# Virial relation, coupling integration and negative compressibility of the one-component plasma

## Premises and notation

The one-component plasma (OCP) consists of $N$ point ions of charge $Ze$ in a volume $V$ filled with a uniform background of opposite charge. With $n=N/V$ and $\beta=1/k_BT$, define the interaction constant, the ion-sphere radius and the coupling parameter by

$$q^2=\frac{Z^2e^2}{4\pi\varepsilon_0},\qquad a=\left(\frac{3}{4\pi n}\right)^{1/3},\qquad \Gamma=\frac{\beta q^2}{a}.$$

The premises are the following.

1. The ions obey classical statistics in the canonical ensemble and interact by Coulomb's law in a periodic cube of side $L$.
2. The background stays uniform whatever the positions of the ions. When $V$ changes at fixed $N$, it is compressed with the ions, so that the cell stays neutral. Its energy is electrostatic; the kinetic energy of electrons is added in Section 6.
3. The excess free energy per ion has a limit as $N\to\infty$ at fixed $n$. Formulas containing derivatives refer to couplings at which this limit is twice differentiable, and there the limit is taken to commute with differentiation.

Let $U$ be the electrostatic energy, $F_{\rm ex}$ the free energy in excess of the ideal gas, $P$ the pressure and $\chi_T$ the isothermal compressibility. The reduced quantities are

$$u=\frac{\beta\langle U\rangle}{N},\qquad f=\frac{\beta F_{\rm ex}}{N},\qquad K=\beta\left(\frac{\partial P}{\partial n}\right)_T=\frac{1}{nk_BT\chi_T}.$$

## Statement

**Virial relation and coupling integration.** The quantities $u$ and $f$ depend on $n$ and $T$ through $\Gamma$ alone, and

$$\frac{\beta P}{n}=1+\frac{u}{3},\qquad f(\Gamma)=\int_0^\Gamma u(\Gamma')\,\frac{d\Gamma'}{\Gamma'}. \tag{1}$$

**Compressibility.** With $C\ge0$ the excess heat capacity per ion at constant volume, in units of $k_B$,

$$K=1+\frac{u}{3}+\frac{\Gamma}{9}\frac{du}{d\Gamma}=1+\frac{4u}{9}-\frac{C}{9}. \tag{2}$$

**Bounds.** For every $\sigma$ with $0<\sigma\le\sigma_m$,

$$-\frac{9}{10}\Gamma\;\le\;u\;\le\;f\;\le\;-A_b\Gamma+\frac{3}{10}\sigma^2\Gamma+1-3\ln\sigma. \tag{3}$$

Here $A_b=$ 0.89593 is the Madelung constant of the body-centred cubic (bcc) lattice, and $\sigma_m=$ 0.8794 is half its nearest-neighbour distance in units of $a$. It follows that $K<0$ for all $\Gamma>\Gamma_*=$ 5.48.

**Strong coupling.** If $C/\Gamma\to0$ as $\Gamma\to\infty$, then $-K/\Gamma$ tends to a limit between 0.398 and $2/5$. The ion-sphere model, which sets $u$ equal to its lower bound, gives

$$u=-\frac{9}{10}\Gamma,\qquad \frac{\beta P}{n}=1-\frac{3}{10}\Gamma,\qquad K=1-\frac{2}{5}\Gamma. \tag{4}$$

**Change of sign.** In the Debye–Hückel model with a correlation hole, defined in Section 5, $K$ changes sign at $\Gamma_0=$ 3.21.

## 1. Scaling, pressure and coupling integration

The background cancels the zero-wave-vector component of the ionic charge density. The periodic Coulomb potential and the energy are therefore

$$\psi(\mathbf r)=\frac{1}{V}\sum_{\mathbf k\ne0}\frac{4\pi}{k^2}e^{i\mathbf k\cdot\mathbf r},\qquad U=\frac{q^2}{2}\sum_{i\ne j}\psi(\mathbf r_i-\mathbf r_j)+\frac{Nq^2}{2}\xi. \tag{5}$$

The wave vectors are $\mathbf k=2\pi\mathbf m/L$ with integer vectors $\mathbf m$. The constant $\xi=\lim_{r\to0}[\psi(\mathbf r)-1/r]$ describes the interaction of an ion with its own images and their share of the background.

Write $\mathbf r_i=L\mathbf s_i$, with $\mathbf s_i$ in the unit cube. The phases $\mathbf k\cdot\mathbf r$ are then independent of $L$, while $1/(Vk^2)$ is proportional to $1/L$. Thus $\psi$ and $\xi$ scale as $1/L$ at fixed $\mathbf s_i$: the periodic potential inherits the homogeneity of $1/r$. Since $L/a=(4\pi N/3)^{1/3}$ is fixed by $N$,

$$\beta U=\Gamma\,W(\mathbf s_1,\dots,\mathbf s_N),$$

where the dimensionless function $W$ contains neither $V$ nor $T$.

The momentum integrals of the partition function give the ideal-gas free energy. With $\Lambda$ the thermal wavelength of an ion,

$$\frac{\beta F}{N}=\ln(n\Lambda^3)-1+f,\qquad f=-\frac1N\ln\int d^{3N}s\;e^{-\Gamma W}. \tag{6}$$

The integral is finite because $W$ is bounded below, as Section 3 shows. Equation (6) makes $f$ a function of $\Gamma$ with $f(0)=0$. Differentiation under the integral gives

$$\frac{df}{d\Gamma}=\frac{\langle W\rangle}{N}=\frac{u}{\Gamma}. \tag{7}$$

Integration from zero coupling yields the second formula of (1).

The pressure is $P=n^2\,\partial(F/N)/\partial n$ at fixed $T$. Because $\Gamma\propto n^{1/3}$ at fixed $T$, the operator $n\,\partial/\partial n$ acts on a function of $\Gamma$ as $(\Gamma/3)\,d/d\Gamma$. Hence

$$\frac{\beta P}{n}=1+\frac{\Gamma}{3}\frac{df}{d\Gamma}=1+\frac u3,$$

which is the first formula of (1). In dimensional form it reads $PV=Nk_BT+\langle U\rangle/3$.

## 2. Compressibility and energy fluctuations

Differentiating $\beta P=n(1+u/3)$ with the same rule gives

$$K=1+\frac u3+\frac13\,n\frac{\partial u}{\partial n}=1+\frac u3+\frac{\Gamma}{9}\frac{du}{d\Gamma}.$$

The mean electrostatic energy is $Nk_BT\,u$, and $\Gamma\propto1/T$ at fixed $n$. Its temperature derivative, divided by $Nk_B$, is

$$C=u-\Gamma\frac{du}{d\Gamma}.$$

Substituting $\Gamma\,du/d\Gamma=u-C$ produces the second form of (2).

A further derivative of (7) brings in the variance of $W$:

$$\frac{d^2f}{d\Gamma^2}=\frac{d}{d\Gamma}\left(\frac u\Gamma\right)=-\frac{\langle W^2\rangle-\langle W\rangle^2}{N}\le0. \tag{8}$$

The middle expression equals $-C/\Gamma^2$, so $C\ge0$. Equation (8) also shows that $u/\Gamma$ does not increase with $\Gamma$. At $\Gamma=0$ the positions are uniformly distributed and $\psi$ averages to zero, so $u/\Gamma$ starts from $a\xi/2$, which vanishes as $N\to\infty$. Together with the lower bound of Section 3, this confines the integrand $u/\Gamma'$ of (1) between $-9/10$ and $0$, and the coupling integral converges.

Since that integrand is nowhere smaller than its value at the upper limit, $f\ge u$. This is the middle inequality of (3). With (2) and $C\ge0$ it gives

$$K\le1+\frac{4u}{9}\le1+\frac{4f}{9}. \tag{9}$$

An upper bound on the free energy is thus also an upper bound on $K$.

## 3. Lower bound on the energy

Let $v_R(r)$ be the Coulomb interaction of two uniform balls of unit charge and radius $R<L/2$ whose centres are a distance $r$ apart. The potential of one ball is $1/r$ outside it and $(3R^2-r^2)/2R^3\le1/r$ inside it. Applying this fact to each ball in turn shows that

$$D(r)=\frac1r-v_R(r)\ge0,$$

with $D=0$ for $r\ge2R$. Averaging the interior potential over the ball itself gives $v_R(0)=6/(5R)$.

The Fourier transform of $v_R$ is non-negative:

$$\tilde v_R(k)=\frac{4\pi}{k^2}B(kR)^2,\qquad B(t)=\frac{3(\sin t-t\cos t)}{t^3}=1-\frac{t^2}{10}+\dots$$

The volume integral of $D$ follows from the limit $k\to0$:

$$D_0=\int D\,d^3r=\lim_{k\to0}\frac{4\pi}{k^2}\left[1-B(kR)^2\right]=\frac{4\pi R^2}{5}.$$

Define $\psi_R$ by the series in (5) with $\tilde v_R$ in place of $4\pi/k^2$. Poisson summation, with the missing $\mathbf k=0$ term subtracted, gives

$$\psi(\mathbf r)=\psi_R(\mathbf r)+\sum_{\mathbf m}D(|\mathbf r+\mathbf mL|)-\frac{D_0}{V},\qquad \xi=\psi_R(0)-v_R(0)-\frac{D_0}{V}.$$

Insert these in $U$ and write $\rho_{\mathbf k}=\sum_je^{i\mathbf k\cdot\mathbf r_j}$. The terms $\psi_R(0)$ supply the diagonal of the double sum over ions, and $D_0/V$ occurs $N(N-1)+N=N^2$ times:

$$\frac{U}{q^2}=\frac{1}{2V}\sum_{\mathbf k\ne0}\tilde v_R(k)|\rho_{\mathbf k}|^2+\frac12\sum_{i\ne j}\sum_{\mathbf m}D(|\mathbf r_i-\mathbf r_j+\mathbf mL|)-\frac N2v_R(0)-\frac{Nn}{2}D_0.$$

The first two terms are non-negative. Dropping them and using $n=3/(4\pi a^3)$ leaves, for every configuration,

$$\frac{U}{Nq^2}\ge-\frac{3}{5R}-\frac{3R^2}{10a^3}.$$

The right side is largest at $R=a$, where it equals $-9/(10a)$. Hence $u\ge-9\Gamma/10$, the Lieb–Narnhofer bound.

The same energy belongs to a point ion at the centre of a neutralising ball of radius $a$. The ion–ball term is $-3q^2/2a$ and the self-energy of the ball is $3q^2/5a$, with sum $-9q^2/10a$. This is the ion-sphere model. Inserting $u=-9\Gamma/10$ in (1) and (2) gives (4), with $C=0$.

## 4. Upper bound and the strong-coupling limit

The Gibbs variational principle states that, for any normalised probability density $p$ of the ion positions,

$$Nf\le\langle\beta U\rangle_p+\langle\ln(V^Np)\rangle_p.$$

Choose $N$ so that a bcc lattice fits the cell. Its cube edge is $b=(8\pi/3)^{1/3}a$ and its nearest-neighbour distance is $\sqrt3\,b/2$. Surround each site with a ball of radius $\sigma a$. The balls do not overlap if

$$\sigma\le\sigma_m=\frac{\sqrt3}{4}\left(\frac{8\pi}{3}\right)^{1/3}.$$

As the trial distribution, place one ion uniformly in each ball and give equal weight to the $N!$ assignments of ions to balls.

**Entropy term.** Each ball has volume $\sigma^3/n$, so $p=(n/\sigma^3)^N/N!$ where it is not zero. By Stirling's formula, $N^{-1}\ln(V^Np)\to1-3\ln\sigma$.

**Energy term.** Away from its singularities, $\psi$ obeys $\nabla^2\psi=4\pi/V$. By the mean-value theorem, the average over a ball of a function with constant Laplacian $\lambda$ exceeds its central value by $\lambda\langle r^2\rangle/6$. Here $\langle r^2\rangle=3\sigma^2a^2/5$. Each of the $N(N-1)/2$ pairs is averaged over two balls, so for $N\to\infty$ the energy per ion exceeds that of the static lattice by

$$q^2\,\frac{4\pi n}{6}\,\frac{3\sigma^2a^2}{5}=\frac{3}{10}\sigma^2\frac{q^2}{a}.$$

Write the static energy per ion as $-A_bq^2/a$. Ewald's formula expresses it through the lattice vectors $\mathbf l$ and the reciprocal vectors $\mathbf G$, for any splitting parameter $\eta>0$:

$$-\frac{2A_b}{a}=\sum_{\mathbf l\ne0}\frac{\operatorname{erfc}(\eta l)}{l}+4\pi n\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\eta^2}}{G^2}-\frac{2\eta}{\sqrt\pi}-\frac{\pi n}{\eta^2}.$$

Summation with $\eta=2/b$ gives $A_b=$ 0.89593. Adding the energy and entropy terms proves the last inequality of (3).

**Negative compressibility.** By (9), $K$ is negative whenever $f<-9/4$. Setting $\sigma=\sigma_m$ in (3) shows that this holds for

$$\Gamma>\Gamma_*=\frac{13/4-3\ln\sigma_m}{A_b-3\sigma_m^2/10},$$

and $\Gamma_*=$ 5.48. On the other hand, (1) and (3) give $\beta P/n\ge1-3\Gamma/10$, so the pressure rises from zero to positive values as the density increases from zero at fixed $T$. Thus $K$ takes positive values at weak coupling and changes sign at or below $\Gamma_*$.

**Strong coupling.** The right side of (3) is smallest at $\sigma^2=5/\Gamma$, a choice allowed for $\Gamma\ge5/\sigma_m^2=$ 6.46. In that range

$$-\frac{9}{10}\Gamma\le u\le f\le-A_b\Gamma+\frac52+\frac32\ln\frac{\Gamma}{5}. \tag{10}$$

The ratio $u/\Gamma$ is monotonic and bounded, so it has a limit $-A_\infty$. Dividing (10) by $\Gamma$ shows that $A_b\le A_\infty\le9/10$. If $C/\Gamma\to0$, equation (2) gives

$$\lim_{\Gamma\to\infty}\frac{K}{\Gamma}=-\frac49A_\infty.$$

The magnitude of this slope lies between 0.398 and $2/5$, as stated.

## 5. The change of sign in a correlation-hole model

To locate the zero of $K$, a function $u(\Gamma)$ is needed. Let $g(r)$ be the pair distribution function of the fluid, with $g-1$ decaying at large $r$. Because $\psi$ has zero mean and tends to $1/r$ as $L\to\infty$, the average of (5) is

$$u=\frac{\beta q^2n}{2}\int\frac{g(r)-1}{r}\,d^3r. \tag{11}$$

The model makes three assumptions. No other ion comes within a distance $h$ of a given ion, so $g=0$ for $r<h$. Beyond $h$ the Boltzmann factor is linearised, $g-1=-\beta\phi$, where $\phi$ is the potential energy of an ion in the mean field of the central ion and its screening cloud. Finally, $g$ is continuous at $h$.

For $r>h$, Poisson's equation $\nabla^2\phi=-4\pi q^2n(g-1)$ becomes $\nabla^2\phi=\kappa^2\phi$, with

$$\kappa^2=4\pi n\beta q^2=\frac{3\Gamma}{a^2}.$$

The decaying solution with $g(h)=0$ is

$$g(r)-1=-\frac hr\,e^{-\kappa(r-h)},\qquad r>h.$$

Since the field decays exponentially, Gauss's law requires the cloud to cancel the central charge, $n\int(g-1)\,d^3r=-1$. This condition reads

$$4\pi n\left(\frac{h^3}{3}+\frac{h^2}{\kappa}+\frac{h}{\kappa^2}\right)=1.$$

Multiplication by $(\kappa a)^3$ turns it into $(1+\kappa h)^3-1=(\kappa a)^3$. With $\omega=1+\kappa h$, equation (11) then gives

$$\omega=\left[1+(3\Gamma)^{3/2}\right]^{1/3},\qquad u=-\frac{\kappa^2}{2}\left(\frac{h^2}{2}+\frac h\kappa\right)=-\frac{\omega^2-1}{4}. \tag{12}$$

Differentiating $\omega^3$ yields $d\Gamma/\Gamma=2\omega^2d\omega/(\omega^3-1)$. The coupling integral in (1) becomes

$$f=-\frac12\int_1^\omega\frac{t^2(t+1)}{t^2+t+1}\,dt=-\frac{\omega^2-1}{4}+\frac14\ln\frac{\omega^2+\omega+1}{3}-\frac{1}{2\sqrt3}\left(\arctan\frac{2\omega+1}{\sqrt3}-\frac\pi3\right).$$

The same differential gives $\Gamma\,du/d\Gamma=-(\omega^3-1)/4\omega$, so that (2) becomes

$$K=1-\frac{\omega^2-1}{12}-\frac{\omega^3-1}{36\,\omega}=\frac{13}{12}-\frac{\omega^2}{9}+\frac{1}{36\,\omega}.$$

This function equals 1 at $\omega=1$ and decreases monotonically without bound. It therefore has a single zero for $\omega>1$, the root of $4\omega^3-39\omega-1=0$ at $\omega_0=$ 3.135. The corresponding coupling is $\Gamma_0=(\omega_0^3-1)^{2/3}/3=$ 3.21.

At $\Gamma_0$ the model has $u=$ −2.21, which satisfies (3), and $\beta P/n=$ 0.264. The pressure is still positive there and passes through its maximum along the isotherm. For $\Gamma\to\infty$, equation (12) gives $u/\Gamma\to-3/4$, which violates (10). The strong-coupling illustration below therefore uses (4) and (10).

At what coupling does the compressibility turn negative? The figure shows $K$ against $\Gamma$ for the correlation-hole model and the ion-sphere model (4), together with the upper bound from (9) and (3) at $\sigma=\sigma_m$. The ion-sphere line crosses zero at $\Gamma=5/2$ and the correlation-hole curve at $\Gamma_0=$ 3.21; both stay below the bound, which forces $K<0$ beyond $\Gamma_*=$ 5.48 independently of either model.

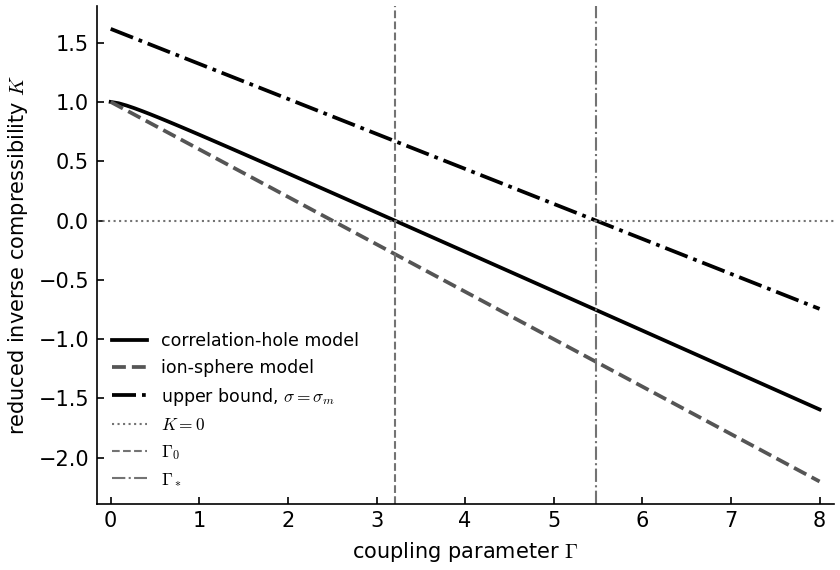

## 6. Electron pressure and stability

Now take the background to be a uniform ideal Fermi gas of electrons at zero temperature, with density $n_e=Zn$ and relativistic dispersion. Its energy does not depend on the ion positions, so its pressure adds to $P$. Let $x=\hbar(3\pi^2n_e)^{1/3}/m_ec$ be the reduced Fermi momentum. The momentum flux of the filled Fermi sphere is

$$P_e=\frac{m_e^4c^5}{3\pi^2\hbar^3}\int_0^x\frac{t^4\,dt}{\sqrt{1+t^2}}=\frac{m_e^4c^5}{24\pi^2\hbar^3}\left[x(2x^2-3)\sqrt{1+x^2}+3\operatorname{arsinh}x\right]. \tag{13}$$

Using $n\,dx/dn=x/3$, its contribution to the reduced inverse compressibility is

$$K_e=\beta\frac{dP_e}{dn}=\frac{Z\beta m_ec^2x^2}{3\sqrt{1+x^2}}. \tag{14}$$

For the stability of long waves, let both densities vary. Assume that the free-energy functional is the sum of the local free-energy densities of the two uniform systems and the Coulomb energy of the net charge. The second derivative of a free-energy density with respect to $n$ is $n^{-1}\partial P/\partial n$. For small waves $\delta n=\nu_i\cos kz$ and $\delta n_e=Z\nu_e\cos kz$, the spatial average of the second-order change is then

$$\frac{\Delta F}{V}=\frac{k_BT}{4n}\left[K\nu_i^2+K_e\nu_e^2+\frac{\kappa^2}{k^2}(\nu_i-\nu_e)^2\right].$$

For a rigid background, $\nu_e=0$, this is positive whenever $k^2<\kappa^2/|K|$. A negative $K$ thus leaves the OCP stable against long ionic waves, which carry net charge.

With mobile electrons, the quadratic form in brackets has the positive diagonal element $K_e+\kappa^2/k^2$ and the determinant $KK_e+(\kappa^2/k^2)(K+K_e)$. Long waves are stable if $K+K_e>0$ and unstable if $K+K_e<0$.

The Coulomb term $-2\Gamma/5$ of (4) can be compared with $K_e$ in closed form. With $\alpha$ the fine-structure constant, $q^2=Z^2\alpha\hbar c$ and $1/a=(4/9\pi Z)^{1/3}m_ecx/\hbar$. Hence

$$\frac{2\Gamma/5}{K_e}=\frac65\left(\frac{4}{9\pi}\right)^{1/3}\alpha Z^{2/3}\,\frac{\sqrt{1+x^2}}{x}, \tag{15}$$

which is independent of temperature.

## 7. Illustration: oxygen white dwarf matter at freezing

Model the matter as fully ionised oxygen, with $Z=$ 8 and ion mass 16 amu, at a mass density of 1.0 × 10¹⁰ kg/m³. The ions obey premises 1 to 3 and the electrons are those of Section 6. The freezing coupling is an assumed parameter, $\Gamma=$ 175, and derivatives are taken on the fluid side. All results below belong to this model.

The ion density is $n=$ 3.76 × 10³⁵ m⁻³ and the ion-sphere radius is $a=$ 0.859 pm. The Coulomb energy scale is $q^2/a=$ 107 keV. The assumed coupling then fixes $T=$ 7.11 × 10⁶ K and $nk_BT=$ 3.70 × 10¹⁹ Pa.

The table compares the ion-sphere values (4) with the upper bounds that follow from (10), (1) and (9).

| Quantity | Ion-sphere value | Upper bound |
|---|---|---|
| $u$ | -157.5 | -149.0 |
| $\beta P/n$ | -51.5 | -48.7 |
| $K$ | -69.0 | -65.2 |

For $u$ and $\beta P/n$ the ion-sphere values are also lower bounds. The upper bounds show that both the pressure and the compressibility of the OCP are negative at this coupling, independently of the ion-sphere model.

The electrons have $x=$ 1.73. Equation (13) gives $P_e=$ 8.46 × 10²² Pa, while the ion-sphere pressure is $P=$ −1.90 × 10²¹ Pa. The total is 8.27 × 10²² Pa, which is 2.2 percent below the electron pressure.

Equation (14) gives $K_e=$ 3318, and the ratio (15) is 0.0211. By (2) and (3), $K\ge1-2\Gamma/5-C/9$, so the sum $K+K_e$ is positive for any excess heat capacity $C$ below 2.92 × 10⁴. With the ion-sphere value of $K$ the sum is 3249. The isothermal bulk modulus $nk_BT(K+K_e)$ is then 1.20 × 10²³ Pa: the negative contribution of the OCP lowers the electron value by 2.1 percent, and the neutral matter is stable against long-wavelength compression.